\section*{Number of active diamonds on a loaded conditioning disc}

A rigid conditioning disc is pressed on a polishing pad with a normal load $F$. The quantities required are the mean number of diamonds that engage the pad and the mean load that each of them carries. Steps 1 to 3 obtain them when the separation of disc and pad is prescribed and $F$ is the mean load. Steps 4 to 7 obtain them when each disc carries the load $F$ itself. Step 8 evaluates them for a brazed-grit disc on an oxide-polishing pad.

\subsection*{Premises and conventions}

\textbf{P1 (geometry).} The disc is rigid and stays parallel to the pad. The protrusion $z$ of a diamond is the height of its tip above the bond face of the disc, counted positive towards the pad. The undeformed pad surface is a plane at a distance $h$ from that face, so that $h$ decreases as the disc advances. A diamond is called \emph{active} when its penetration $d=z-h$ is positive.

\textbf{P2 (tip law).} An active diamond carries the normal force
\begin{equation}
f=k\,d^{2},
\label{eq:tip}
\end{equation}
whatever the other diamonds carry. The coefficient $k>0$ has the dimension of a pressure and is the same for all tips. Inactive diamonds and the bond face carry no force, and the load on the disc is balanced by the sum of the tip forces.

\textbf{P3 (protrusions).} The disc holds $M_0$ diamonds. Of these, $M\ge 2$ protrude beyond a level $z_0>0$ and form the upper tail. Their protrusions are independent random variables with the probability density
\begin{equation}
w(z)=\frac{1}{s}\exp\!\left(-\frac{z-z_0}{s}\right),\qquad z>z_0 ,
\label{eq:density}
\end{equation}
where $s$ is the scale of the tail. The other $M_0-M$ diamonds have arbitrary protrusions not exceeding $z_0$. The protrusions do not change during loading.

\textbf{Notation.} Angle brackets and the probability $P$ refer to the ensemble of discs drawn according to P3. We write $x_+=\max(x,0)$, and $\mathbf{1}\{A\}$ equals 1 when the statement $A$ is true and 0 otherwise. For one disc at separation $h$, the number of active diamonds and the total force are
\begin{equation}
N(h)=\sum_{i=1}^{M_0}\mathbf{1}\{z_i>h\},\qquad
L(h)=k\sum_{i=1}^{M_0}(z_i-h)_+^{2}.
\label{eq:sums}
\end{equation}
The mean number of active diamonds and the mean load per active diamond are defined by
\begin{equation}
N_a=\langle N\rangle,\qquad \bar f=\frac{\langle L\rangle}{\langle N\rangle}.
\label{eq:defs}
\end{equation}
Thus $\bar f$ is the force summed over the ensemble, divided by the number of active diamonds in the ensemble.

\subsection*{Step 1. Penetration of an active diamond}

Let $h\ge z_0$, so that the diamonds outside the tail are inactive. A given tail diamond is active with the probability
\begin{equation}
p(h)=\int_h^\infty w(z)\,\mathrm{d}z=\exp\!\left(-\frac{h-z_0}{s}\right).
\label{eq:p}
\end{equation}
Its protrusion is then $z=h+d$ with $d>0$. Because the exponential of a sum is a product, the density \eqref{eq:density} factorises:
\begin{equation}
w(h+d)=p(h)\,\frac{e^{-d/s}}{s}.
\label{eq:factor}
\end{equation}
The density of the penetration, given that the diamond is active, is $w(h+d)$ divided by the probability $p(h)$ of that condition:
\begin{equation}
w_a(d)=\frac{e^{-d/s}}{s},\qquad d>0 .
\label{eq:wa}
\end{equation}
The separation $h$ has cancelled. The penetrations of the active diamonds therefore have the same distribution at every separation $h\ge z_0$.

\subsection*{Step 2. Force on an active diamond}

Substitute $u=d/s$. For a whole number $m\ge 1$, integration by parts gives
\begin{equation}
I_m\equiv\int_0^\infty u^m e^{-u}\,\mathrm{d}u
=\Bigl[-u^m e^{-u}\Bigr]_0^\infty+m\,I_{m-1}=m\,I_{m-1}.
\label{eq:parts}
\end{equation}
Since $I_0=1$, it follows that $I_m=m!$, and the moments of \eqref{eq:wa} are $\langle d^m\rangle=m!\,s^m$. In particular the mean penetration is $s$ and the mean square penetration is $2s^2$. With the tip law \eqref{eq:tip}, the first two moments of the force on an active diamond are
\begin{equation}
f_0\equiv\langle f\rangle=2ks^2,\qquad
\langle f^2\rangle=24\,k^2s^4=6f_0^2 .
\label{eq:moments}
\end{equation}
The force exceeds a value $g\ge 0$ when the penetration exceeds $\sqrt{g/k}$, so its whole distribution is given by
\begin{equation}
P(f>g)=\exp\!\left(-\sqrt{\frac{g}{ks^2}}\right).
\label{eq:flaw}
\end{equation}
Neither \eqref{eq:moments} nor \eqref{eq:flaw} contains $h$. From here on the load is measured in units of $f_0$:
\begin{equation}
\nu=\frac{F}{f_0}=\frac{F}{2ks^2}.
\label{eq:nu}
\end{equation}

\subsection*{Step 3. Prescribed separation}

Hold every disc at the same separation $h\ge z_0$, chosen so that the mean force $\langle L\rangle$ equals $F$. The mean of a sum is the sum of the means, and the $M$ tail diamonds have the same distribution. The first sum in \eqref{eq:sums} therefore has the mean
\begin{equation}
N_a=M\,p(h).
\label{eq:count}
\end{equation}
For the second sum, put $z=h+su$ and use \eqref{eq:factor} and $I_2=2$:
\begin{equation}
F=M\int_h^\infty k(z-h)^2\,w(z)\,\mathrm{d}z
=M\,p(h)\,ks^2 I_2=2ks^2\,M\,p(h).
\label{eq:load}
\end{equation}
The separation enters \eqref{eq:count} and \eqref{eq:load} through the same factor $Mp(h)$. Dividing one equation by the other eliminates it:
\begin{equation}
\boxed{\;N_a=\frac{F}{2ks^2},\qquad \bar f=2ks^2\;}
\label{eq:main}
\end{equation}
The mean number of active diamonds is proportional to the mean load, and the mean load per active diamond does not depend on it. Neither result contains $M$, $M_0$ or $z_0$. The tail population and the tail level fix the separation instead: solving $Mp(h)=\nu$ with \eqref{eq:p} gives
\begin{equation}
h=z_0+s\ln\frac{M}{\nu}.
\label{eq:h}
\end{equation}
The premise $h\ge z_0$ is thus equivalent to $\nu\le M$, and \eqref{eq:main} holds for $0<F\le 2ks^2M$. Within this range each doubling of the load advances the disc by $s\ln 2$.

The constancy of $\bar f$ can be checked by following the individual tips. Advance the disc by $\Delta$, keeping $h-\Delta\ge z_0$. The tips that were already active now carry on average $k\langle(d+\Delta)^2\rangle=k(2s^2+2s\Delta+\Delta^2)$, which is more than before. By \eqref{eq:p} they make up the fraction $e^{-\Delta/s}$ of the new active population. The newly engaged tips have penetrations between 0 and $\Delta$, and their contribution to the new mean is
\begin{equation}
\int_0^\Delta kx^2\,\frac{e^{-x/s}}{s}\,\mathrm{d}x
=2ks^2-k\left(2s^2+2s\Delta+\Delta^2\right)e^{-\Delta/s}.
\label{eq:recruit}
\end{equation}
The contribution of the earlier tips cancels the last term, and the total is again $2ks^2$. The entry of lightly loaded tips compensates the growing force on those already engaged.

At a common separation the individual discs carry different forces. One tail diamond contributes to $L$ a term with mean $pf_0$ and mean square $6pf_0^2$. The $M$ terms are independent, so their variances add. With $Mp=\nu$,
\begin{equation}
\operatorname{Var}L=M\left(6p-p^2\right)f_0^2,\qquad
\frac{\sqrt{\operatorname{Var}L}}{F}=\sqrt{\frac{6-\nu/M}{\nu}} .
\label{eq:scatter}
\end{equation}
Prescribing the force on each disc is therefore a different condition, and it needs its own calculation.

\subsection*{Step 4. Prescribed load: distribution of the count}

Now let each disc advance until it carries the load $F>0$. The function $L(h)$ is continuous and vanishes when $h$ is at or above the highest tip. Below that level it increases strictly and without bound as $h$ decreases. The equation $L(h_F)=F$ hence has a single solution $h_F$, which varies from disc to disc. In Steps 4 to 7, $N$ stands for $N(h_F)$.

Rank the tail diamonds by protrusion, $z_{(1)}>z_{(2)}>\dots>z_{(M)}$; ties have probability zero. More than $n$ diamonds are active when the diamond of rank $n+1$ is active, that is, when $h_F<z_{(n+1)}$. By the monotonicity of $L$, this is equivalent to the $n$ higher tips carrying less than $F$ at the separation where that diamond first touches:
\begin{equation}
N>n\iff L\bigl(z_{(n+1)}\bigr)=k\sum_{i=1}^{n}\bigl(z_{(i)}-z_{(n+1)}\bigr)^2<F ,
\label{eq:equiv}
\end{equation}
for $0\le n\le M-1$.

To find the distribution of this sum, single out one tail diamond and a set of $n$ others. Consider the event that the first has protrusion $y$, that the members of the set have protrusions $y+d_1,\dots,y+d_n$ with all $d_i>0$, and that the remaining $M-n-1$ lie below $y$. By independence and by \eqref{eq:factor}, its probability density is
\begin{equation}
w(y)\,[1-p(y)]^{M-n-1}\prod_{i=1}^{n}w(y+d_i)
=w(y)\,[1-p(y)]^{M-n-1}\,p(y)^n\prod_{i=1}^{n}\frac{e^{-d_i/s}}{s}.
\label{eq:joint}
\end{equation}
The right side is a function of $y$ multiplied by $n$ copies of the density \eqref{eq:wa}. The $d_i$ are thus independent and exponential with mean $s$, whatever the value of $y$ and whichever diamonds were singled out. The sum in \eqref{eq:equiv} does not depend on the order of its terms, so it has the same distribution as
\begin{equation}
S_n=f_1+f_2+\dots+f_n,\qquad S_0=0,
\label{eq:Sn}
\end{equation}
where $f_1,f_2,\dots$ is an unending sequence of independent forces, each distributed according to \eqref{eq:flaw}. By P3, $L(z_0)$ likewise has the distribution of $S_M$. Hence
\begin{equation}
P(N>n)=P(S_n<F)\quad(0\le n\le M-1),\qquad
P(h_F<z_0)=P(S_M<F).
\label{eq:law}
\end{equation}

Define $T$ as the smallest $n$ for which $S_n\ge F$. The sums $S_n$ increase with $n$, so that
\begin{equation}
P(T>n)=P(S_n<F)\qquad\text{for all } n\ge 0 .
\label{eq:T}
\end{equation}
Comparison with \eqref{eq:law} shows that $P(N>n)=P(T>n)$ for every $n<M$. Counting active diamonds has been reduced to counting how many independent tip forces must be added to reach $F$.

\subsection*{Step 5. The finite number of tail diamonds}

The mean of a non-negative whole-number variable is the sum over $n\ge 0$ of the probabilities that it exceeds $n$. In the difference of the means of $N$ and $T$ the terms with $n<M$ cancel, and $N$ cannot exceed $M_0$. This leaves
\begin{equation}
\varepsilon\equiv\langle N\rangle-\langle T\rangle
=\sum_{n=M}^{M_0-1}P(N>n)-\sum_{n=M}^{\infty}P(S_n<F).
\label{eq:eps}
\end{equation}
To bound both sums, note that $\mathbf{1}\{S_n<F\}\le\exp[(F-S_n)/(ks^2)]$. Take the mean of this inequality, using $F/(ks^2)=2\nu$ and the independence of the $f_i$:
\begin{equation}
P(S_n<F)\le e^{2\nu}q^n,\qquad
q=\bigl\langle e^{-f/(ks^2)}\bigr\rangle=\int_0^\infty e^{-u^2-u}\,\mathrm{d}u .
\label{eq:markov}
\end{equation}
Completing the square, $u^2+u=(u+\tfrac12)^2-\tfrac14$, gives
\begin{equation}
q=\frac{\sqrt{\pi}}{2}\,e^{1/4}\operatorname{erfc}\!\left(\tfrac12\right)=0.546<1 .
\label{eq:q}
\end{equation}
The probabilities \eqref{eq:T} are therefore bounded by a convergent geometric series, and $T$ has a finite mean.

In the first sum of \eqref{eq:eps}, $N>n\ge M$ requires a diamond outside the tail to be active, which implies $h_F<z_0$. By \eqref{eq:law} and \eqref{eq:markov}, each of its $M_0-M$ terms is at most $e^{2\nu}q^M$. The second sum is at most $e^{2\nu}q^M/(1-q)$. Together,
\begin{equation}
|\varepsilon|\le\varepsilon_{\max}=\left(M_0-M+\frac{1}{1-q}\right)e^{2\nu}q^{M}.
\label{eq:epsmax}
\end{equation}

\subsection*{Step 6. The mean of $T$}

The force $f_{n+1}$ is a term of $S_T$ when $T>n$, that is, when $S_n<F$. That condition is decided by $f_1,\dots,f_n$ and is independent of $f_{n+1}$. All terms are non-negative, so summation and averaging may be interchanged, which yields Wald's identity:
\begin{equation}
\langle S_T\rangle=\sum_{n=0}^{\infty}\bigl\langle f_{n+1}\,\mathbf{1}\{S_n<F\}\bigr\rangle
=f_0\sum_{n=0}^{\infty}P(T>n)=f_0\,\langle T\rangle .
\label{eq:wald}
\end{equation}
Write $S_T=F+R$, where $R\ge 0$ is the amount by which the last term carries the sum past $F$. Then
\begin{equation}
\langle T\rangle=\nu+\delta,\qquad \delta=\frac{\langle R\rangle}{f_0}.
\label{eq:delta}
\end{equation}

It remains to find $\delta$. The quantity $\mathbf{1}\{S_n<F\}\,(S_{n+1}-F)_+$ equals $R$ for $n=T-1$ and vanishes for every other $n$. Sum it over $n$ and average first over $f_{n+1}$:
\begin{equation}
\langle R\rangle=\sum_{n=0}^{\infty}\bigl\langle r(F-S_n)\,\mathbf{1}\{S_n<F\}\bigr\rangle,
\qquad r(g)=\bigl\langle (f-g)_+\bigr\rangle .
\label{eq:R}
\end{equation}
Here $r(g)$ is the mean excess of one tip force over a remaining gap $g$. With $a=\sqrt{g/k}$ and the substitution $x=a+t$,
\begin{equation}
r(g)=\int_a^\infty k\left(x^2-a^2\right)\frac{e^{-x/s}}{s}\,\mathrm{d}x
=e^{-a/s}\int_0^\infty k\left(2at+t^2\right)\frac{e^{-t/s}}{s}\,\mathrm{d}t
=f_0\left(1+\frac{a}{s}\right)e^{-a/s}.
\label{eq:r}
\end{equation}

\emph{Lower bound.} By \eqref{eq:r} and \eqref{eq:flaw}, $r(g)\ge f_0e^{-a/s}=f_0P(f\ge g)$. Inserting this in \eqref{eq:R} gives
\begin{equation}
\langle R\rangle\ge f_0\sum_{n=0}^{\infty}P(S_n<F\le S_{n+1})
=f_0\sum_{n=0}^{\infty}P(T=n+1)=f_0 ,
\label{eq:lower}
\end{equation}
so that $\delta\ge 1$.

\emph{Upper bound.} Lorden's inequality states that, for independent, identically distributed, non-negative terms with a finite second moment, the mean overshoot of any level $F$ is at most $\langle f^2\rangle/\langle f\rangle$. These conditions are met, and \eqref{eq:moments} gives $\langle R\rangle\le 6f_0$. Hence $\delta\le 6$.

\emph{Large load.} The key renewal theorem applies to the sum \eqref{eq:R} if the terms $f_i$ are independent, identically distributed and positive, with a density and a finite mean, and if $r$ is non-negative, non-increasing and integrable. It states that the sum tends to $f_0^{-1}\int_0^\infty r(g)\,\mathrm{d}g$ as $F\to\infty$. The function $r$ is non-negative and non-increasing by its definition. With $u=a/s$ one has $g=ks^2u^2$ and $\mathrm{d}g=f_0\,u\,\mathrm{d}u$, so its integral is
\begin{equation}
\int_0^\infty r(g)\,\mathrm{d}g=f_0^2\int_0^\infty(1+u)\,u\,e^{-u}\,\mathrm{d}u
=f_0^2\,(I_1+I_2)=3f_0^2 .
\label{eq:intr}
\end{equation}
This is finite, so the theorem applies and $\langle R\rangle\to 3f_0$. In summary,
\begin{equation}
1\le\delta\le 6\quad\text{for all } F>0,\qquad \delta\to 3\quad\text{as }\nu\to\infty .
\label{eq:deltares}
\end{equation}

\subsection*{Step 7. Result at prescribed load}

Combining \eqref{eq:eps} and \eqref{eq:delta}, and using $L=F$ for every disc in \eqref{eq:defs}, gives
\begin{equation}
\boxed{\;N_a=\frac{F}{2ks^2}+\delta+\varepsilon,\qquad
\bar f=\frac{2ks^2}{1+(\delta+\varepsilon)/\nu}\;}
\label{eq:final}
\end{equation}
with $\delta$ limited by \eqref{eq:deltares} and $\varepsilon$ by \eqref{eq:epsmax}. If $\varepsilon_{\max}\le 1$, the quantity $x=(\delta+\varepsilon)/\nu$ is non-negative. Since $1-1/(1+x)\le x$ for such $x$,
\begin{equation}
0\le 1-\frac{\bar f}{2ks^2}\le\frac{6+\varepsilon_{\max}}{\nu}.
\label{eq:bound}
\end{equation}
Under P1 to P3, the proportional law \eqref{eq:main} thus holds at prescribed load, with a relative error of order $1/\nu$, when $\nu\gg 1$ and $\varepsilon_{\max}\ll 1$. The first condition says that many diamonds share the load, and the second that the load does not exhaust the tail. In this range the limit of $\delta$ gives the large-load forms
\begin{equation}
N_a\simeq\nu+3,\qquad \bar f\simeq 2ks^2\,\frac{\nu}{\nu+3}.
\label{eq:large}
\end{equation}

The condition $\nu\gg 1$ cannot be dropped. Any positive load engages at least one diamond, while \eqref{eq:law} and \eqref{eq:flaw} give $P(N>1)=1-e^{-\sqrt{2\nu}}$, which tends to zero with the load. As $F\to 0$, therefore, $N_a\to 1$ and $\bar f/F\to 1$: the highest diamond carries the whole load.

The two bounds on $\bar f$ at prescribed load close in on the prescribed-separation value $f_0$ as $\nu$ grows, whereas both lie well below it when $\nu$ is of order one or less. The figure shows $\bar f/f_0$ from \eqref{eq:final} against $\nu$, with $\delta$ held at its limits 1 and 6 and with $\varepsilon$ neglected, which presumes that the load does not exhaust the tail. The large-load form \eqref{eq:large} runs between the bounds and applies only for $\nu\gg 1$.

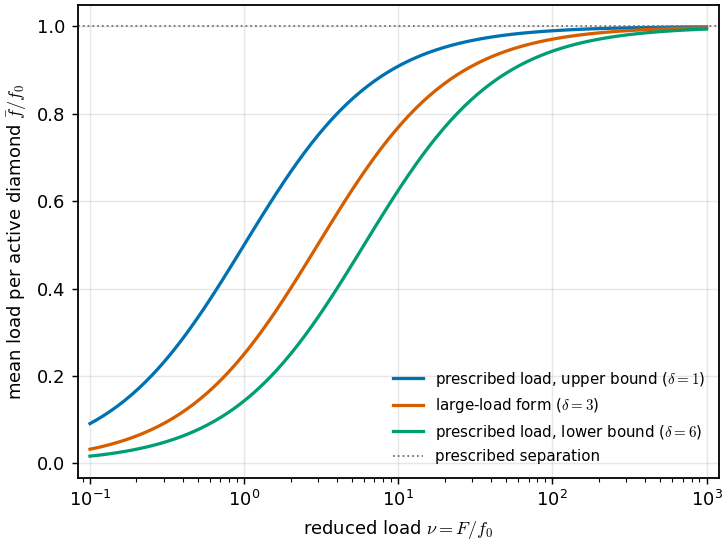

\subsection*{Step 8. Numerical illustration}

A brazed-grit disc is pressed with $F=45$ N on an oxide-polishing pad. Disc and pad are represented by a model with these assumed parameters: a tip coefficient $k=500$ MPa, a tail scale $s=10\,\mu\mathrm{m}$, and $M_0=20000$ diamonds, of which $M=4000$ protrude beyond $z_0=60\,\mu\mathrm{m}$. The results below are those of this model.

Equations \eqref{eq:moments} and \eqref{eq:nu} give
\begin{equation}
f_0=2ks^2=100\ \mathrm{mN},\qquad \nu=\frac{F}{f_0}=450.
\label{eq:numbers}
\end{equation}

\emph{Prescribed separation.} Since $\nu<M$, equation \eqref{eq:main} applies. On average 450 diamonds are active, which is 2.25\,\% of those on the disc, and their mean penetration is $10\,\mu\mathrm{m}$. By \eqref{eq:h} the bond face stands at $h=81.8\,\mu\mathrm{m}$ from the pad. By \eqref{eq:scatter} the force at this separation has a standard deviation from disc to disc of 11.4\,\% of its mean.

\emph{Prescribed load.} Equation \eqref{eq:epsmax} gives $\log_{10}\varepsilon_{\max}=-657$, so $\varepsilon$ affects none of the digits quoted. By \eqref{eq:deltares} and \eqref{eq:final}, $N_a$ lies between 451 and 456, and $\bar f$ lies between 98.7 and 99.8 mN. The large-load forms \eqref{eq:large} give
\begin{equation}
N_a\simeq 453,\qquad \bar f\simeq 99.3\ \mathrm{mN}.
\label{eq:answer}
\end{equation}

Doubling the load to 90 N gives $\log_{10}\varepsilon_{\max}=-266$, so $\varepsilon$ again affects none of the digits. The same formulas then give $N_a\simeq 903$ and $\bar f\simeq 99.7$ mN. Twice the load multiplies the mean number of active diamonds by 1.99 and raises the mean load on each by 0.33\,\%.